## Accelerator uptake through a boundary layer: limits and scaling

Lead ions adsorb from a trace-level bath onto a gold-covered wafer with parallel, vertical-walled trenches. The coverage $\theta$ is the occupied fraction of adsorption sites. Two steps in series set its growth: diffusion across a boundary layer and capture by a free site. This section derives the uptake law, finds its limits with their leading corrections, and locates the crossovers.

### Premises and the law

Concentrations are numbers of ions per volume. The bath holds the constant concentration $C$ at distance $d$ from the plane of the trench mouths, and the concentration at that plane is $C_s$. The diffusivity is $D$, the site density per real area is $G$, and the ratio of real to projected area is $A$. The sites per projected area are therefore $\Gamma=GA$. Each ion occupies one site. Desorption, incorporation and metal growth are absent during uptake, and the surface starts clean.

The concentration inside the trenches is taken equal to $C_s$, so that $\theta$ is uniform over the real surface. Langmuir capture with rate constant $k$ (volume per time per ion) gives

$$\frac{d\theta}{dt}=kC_s(1-\theta).$$

In the quasi-steady layer the concentration profile is linear. The diffusive flux per projected area equals the rate at which sites fill:

$$\frac{D}{d}(C-C_s)=\Gamma\frac{d\theta}{dt}.$$

Inserting the capture rate and solving for $C_s$ yields

$$\frac{C_s}{C}=\frac{1}{1+B(1-\theta)},\qquad B=\frac{GAkd}{D}.$$

With $\tau=kCt$ the rate equation becomes

$$\frac{d\theta}{d\tau}=\frac{1-\theta}{1+B(1-\theta)},\qquad\text{or}\qquad \left(\frac{1}{1-\theta}+B\right)d\theta=d\tau .$$

Integration from $\theta=0$ at $\tau=0$ gives the implicit uptake law

$$\boxed{-\ln(1-\theta)+B\theta=kCt}$$

The left side rises strictly from 0 to infinity as $\theta$ goes from 0 to 1, so each time has one coverage. For $B>0$, write $u=1-\theta$. The law then reads $Bu\,e^{Bu}=Be^{B-\tau}$, and the principal Lambert function $W$, defined by $We^W=z$ for $z>0$, gives

$$\theta=1-\frac{W(Be^{B-\tau})}{B}.$$

### Dimensional analysis

The full diffusion problem contains $t,k,C,\Gamma,d$ and $D$. Their dimensions are built from length, time and number of ions, which leaves three independent groups:

$$\tau=kCt,\qquad B=\frac{\Gamma kd}{D},\qquad \varepsilon=\frac{Cd}{\Gamma}.$$

The third compares the ions that a layer at bath concentration would hold with the available sites. To see how it drops out, scale distance by $d$, concentration by $C$, and time by $(1+B)/(kC)$, the sum of the capture time $1/(kC)$ and the transport time $B/(kC)$. With scaled variables $y$, $\chi$ and $\sigma$, the diffusion equation is

$$q\,\frac{\partial\chi}{\partial\sigma}=\frac{\partial^2\chi}{\partial y^2},\qquad q=\frac{kCd^2}{D(1+B)}=\frac{\varepsilon B}{1+B}.$$

Setting $q=0$ makes the profile linear. The initial profile is taken to be this linear one. Since $q<\varepsilon$, a small $\varepsilon$ makes $q$ small for every $B$. In the quasi-steady problem $d$ and $D$ enter through $d/D$ alone, and $\theta$ depends on $\tau$ and $B$.

### Small and large times at fixed $B$

For small $\theta$ the law is $(1+B)\theta+\theta^2/2+\dots=\tau$. Inverting it order by order gives

$$\theta=\frac{\tau}{1+B}-\frac{\tau^2}{2(1+B)^3}+O(\tau^3).$$

The initial rate is $kC/(1+B)$: the resistances of capture and transport add.

For large $\tau$, take the law as $\ln u=B-\tau-Bu$. The last term vanishes as $u\to0$. Putting the leading result back into it gives

$$1-\theta=e^{B-\tau}\left(1-Be^{B-\tau}+\dots\right).$$

The decay rate is $kC$, as without a transport resistance, but the decay is delayed by

$$\frac{B}{kC}=\frac{\Gamma d}{DC}\equiv t_T .$$

This delay is independent of $k$. The correction in the bracket reaches the size of the leading term at $\tau=B+\ln B$ when $B>1$, so the tail expansion requires times well beyond this value.

### Small and large $B$

**Small $B$, fixed $\tau$.** At $B=0$ the coverage is $\theta_0=1-e^{-\tau}$. Insert $\theta=\theta_0+B\theta_1$ in the law. The terms linear in $B$ give $\theta_1e^{\tau}+\theta_0=0$, hence

$$\theta=1-e^{-\tau}-Be^{-\tau}(1-e^{-\tau})+O(B^2).$$

**Large $B$, fixed $s=\tau/B=t/t_T$.** Division of the law by $B$ gives $\theta=s+B^{-1}\ln(1-\theta)$. For $s<1$, replacing $\theta$ by $s$ in the logarithm yields

$$\theta=s+\frac{\ln(1-s)}{B}+O(B^{-2}).$$

The leading coverage grows linearly in time at the rate $DC/(\Gamma d)$. For $s>1$ the exponential tail applies, and the leading coverage is 1.

**The corner.** At $s=1$ the Lambert form gives

$$1-\theta=\frac{W(B)}{B}.$$

Since $W=\ln B-\ln W$, one substitution gives $W(B)\approx\ln B-\ln\ln B$ for $B\to\infty$. The same quantity marks where the linear branch ends. Its correction equals the remaining distance $1-s$ in size when $-\ln(1-s)=B(1-s)$, whose solution is $1-s=W(B)/B$. The corner thus narrows as $(\ln B)/B$ on the scale of $s$.

As $B$ grows, the coverage curve approaches a straight rise to full coverage, and its rounded corner at $s=1$ sharpens. The curves show the full uptake law against $s=t/t_T$ with $B$ held at 1, 10 and 100, together with the leading limit for $B\to\infty$.

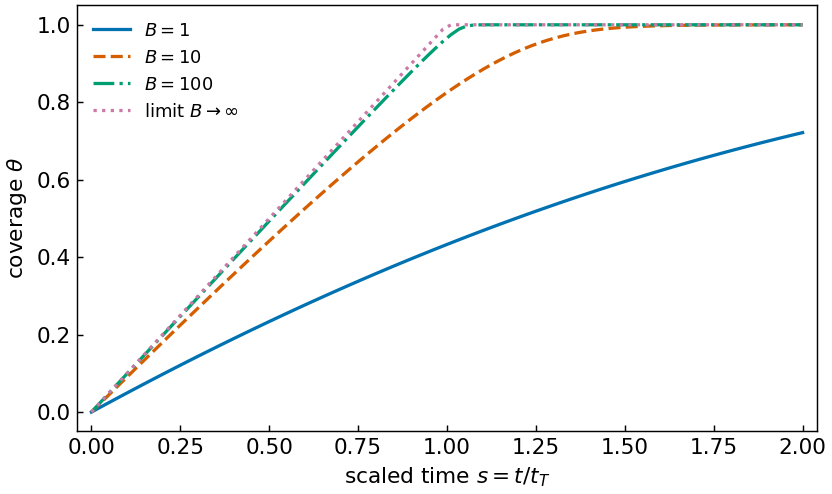

### Crossovers in each parameter

Let $L=-\ln(1-\theta)$. The time to reach a chosen coverage is a sum of two parts:

$$t_\theta=t_R+\theta t_T,\qquad t_R=\frac{L}{kC},\qquad \theta t_T=\frac{\theta GAd}{DC}.$$

In either limit the smaller part is the whole correction to the larger one. The parts are equal at $B=L/\theta$, which gives the following crossovers at fixed $\theta$.

| Parameter | Small-value limit + correction | Large-value limit + correction | Crossover |
|---|---|---|---|
| $d$ | $t_R+\theta t_T$ | $\theta t_T+t_R$ | $LD/(\theta GAk)$ |
| $D$ | $\theta t_T+t_R$ | $t_R+\theta t_T$ | $\theta GAkd/L$ |
| $k$ | $t_R+\theta t_T$ | $\theta t_T+t_R$ | $LD/(\theta GAd)$ |
| $G$ | $t_R+\theta t_T$ | $\theta t_T+t_R$ | $LD/(\theta Akd)$ |
| $A$ | bounded by $A=1$ | $\theta t_T+t_R$ | $LD/(\theta Gkd)$, if above 1 |
| $C$ | both parts $\propto 1/C$ | both parts $\propto 1/C$ | none |

Between the limits, the transport fraction $f=B\theta/(B\theta+L)$ sets the local exponents. Logarithmic differentiation of $t_\theta$ gives $f$ for $d$, $G$ and $A$, $-f$ for $D$, $-(1-f)$ for $k$, and $-1$ for $C$.

Coverage itself moves the system between regimes. The two resistances are momentarily equal when $B(1-\theta)=1$. For $B>1$ this happens at

$$\theta_\times=1-\frac1B,\qquad \tau_\times=B-1+\ln B,$$

where $C_s=C/2$. Before this point transport is the larger resistance, and after it capture is. The accumulated times become equal later, at the positive root of $L=B\theta$. Because $L/\theta=1+\theta/2+\theta^2/3+\dots$ rises from 1 without bound, this root exists for $B>1$.

The range of $d$ for transport control with a quasi-steady layer is bounded from both sides. Large $B$ requires $d\gg D/(\Gamma k)$, while small $\varepsilon$ requires $d\ll\Gamma/C$. The ratio of these bounds is $k\Gamma^2/(DC)=B/\varepsilon$, so a lower bath concentration widens the window.

### Numbers for the patterned wafer

The trenches have depth $h=$ 200 nm, width $w=$ 100 nm and pitch $p=$ 200 nm. One pitch carries a real width $p+2h$, so $A=1+2h/p=$ 3. The bath contains 6 × 10¹⁵ lead ions per cm³. The model uses an assumed site density of 10¹⁵ cm⁻², an assumed rate constant of 5 × 10⁻¹⁸ cm³/s per ion, an assumed diffusivity of 10⁻⁵ cm²/s and an assumed layer thickness of 0.05 mm. The results below belong to this model.

The groups are $B=$ 7.50 and $\varepsilon=$ 0.0100, with $q=$ 0.00882. The capture time $1/(kC)$ is 33.3 s and the transport time $t_T$ is 250 s. The window for $d$ runs from $D/(\Gamma k)=$ 0.00667 mm to $\Gamma/C=$ 5 mm.

The premise of uniform concentration in a trench can be bounded. Let $z$ be the depth below the mouth, and average the concentration over the width. Per unit trench length, the ion current through depth $z$ feeds the walls and floor below it, so it is at most $kGC_s[2(h-z)+w]$. Dividing by $Dw$ and integrating over the depth bounds the relative fall from mouth to floor:

$$\frac{\Delta C}{C_s}\le\frac{kG\,h(h+w)}{Dw}.$$

Here the bound is 0.0300.

For comparison, a flat field has $A=1$ and $B=$ 2.50. Both fields are taken to be wide compared with $d$, each fed by the flux normal to it.

| Coverage | Patterned field, time (s) | Flat field, time (s) |
|---|---|---|
| 0.5 | 148 | 64.8 |
| 0.9 | 302 | 152 |
| 0.99 | 401 | 236 |

At equal coverage the patterned field lags by $(A-1)Gd\theta/(DC)$, which is independent of $k$. At a coverage of 0.9 the lag is 150 s. For this coverage the crossover thickness is 0.0171 mm, and the crossover area ratio at the stated thickness is 1.02. The flat field lies on the capture side of this crossover and the patterned field on the transport side. The patterned field has $f=$ 0.746.

The resistances in the patterned field become equal at $\theta_\times=$ 0.867, after 284 s. The accumulated times become equal when the free fraction has fallen to 5.55 × 10⁻⁴.

The limiting forms can be compared with the full law:

| Case | Quantity | Leading term | With correction | Full law |
|---|---|---|---|---|
| Linear branch, $t=t_T/2$ | $\theta$ | 0.500 | 0.408 | 0.426 |
| Tail, $t=$ 400 s | $1-\theta$ | 0.0111 | 0.0102 | 0.0103 |
| Slow capture, $\tau=1$ | $\theta$ | 0.632 | 0.597 | 0.598 |

The last row uses a second assumed rate constant of 10⁻¹⁹ cm³/s per ion, which gives $B=$ 0.150 with the other parameters unchanged. At $t=t_T$ the original patterned field has a free fraction $W(B)/B=$ 0.209, the value at the corner between linear filling and exponential completion.